# Which pulses show whether switching voltages are correlated?

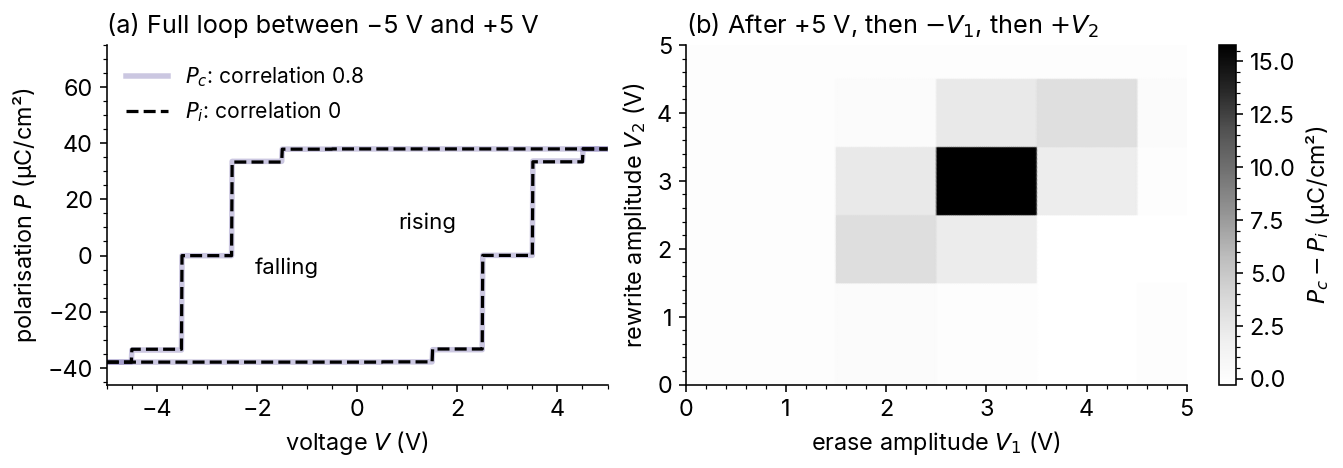

**Question:** My film's full loop fits both models in (a). How do I choose a measurement that decides between them?

**Reply:** Use (b) to choose the pulses and (a) to predict the result.

Both models treat the ferroelectric as many two-state elements, each with its own switch-up and switch-down voltage. With correlation 0.8, elements that are hard to switch up tend to be hard to switch down too. With correlation 0, the two voltages are unrelated.

**1. Choose the pulses.** Find the black square in (b) and take $V_1$ and $V_2$ at its centre. Apply +5 V, then $-V_1$, then $+V_2$. Return to 0 V and find $P$ there; in these models that last return switches nothing.

**2. Predict the uncorrelated result.** On the falling branch in (a), read $P$ at $-V_1$. That plateau tells you half the elements have been erased. The rising branch at $+V_2$ tells you half of all elements can be switched up by that pulse. If the two voltages are unrelated, half of the erased half recovers, and a quarter of all elements stay down:

$$P_i \approx 38\,(1-2\times 0.25)=19\ \text{µC/cm}^2$$

**3. Predict the correlated result.** Add the black square's value from the colour bar. You get $P_c \approx 35$ µC/cm²: most elements that were easy to erase are also easy to rewrite.

**4. Decide.** A result near 19 supports no correlation; one near 35 supports strong correlation. Something around 27 would suggest a weaker correlation, so don't force it into either camp.

**5. Run a control.** Keep $V_1$, but rewrite with 5 V. The map is white there because both models recover fully, to 38 µC/cm². If your film doesn't, sort out fatigue, leakage or pulse length before interpreting step 4.

The sharp tiles come from using only five switching voltages in each direction. Expect blurred edges in a real film, and scan a few amplitudes around the centre.

Timing: the calculation behind this took under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
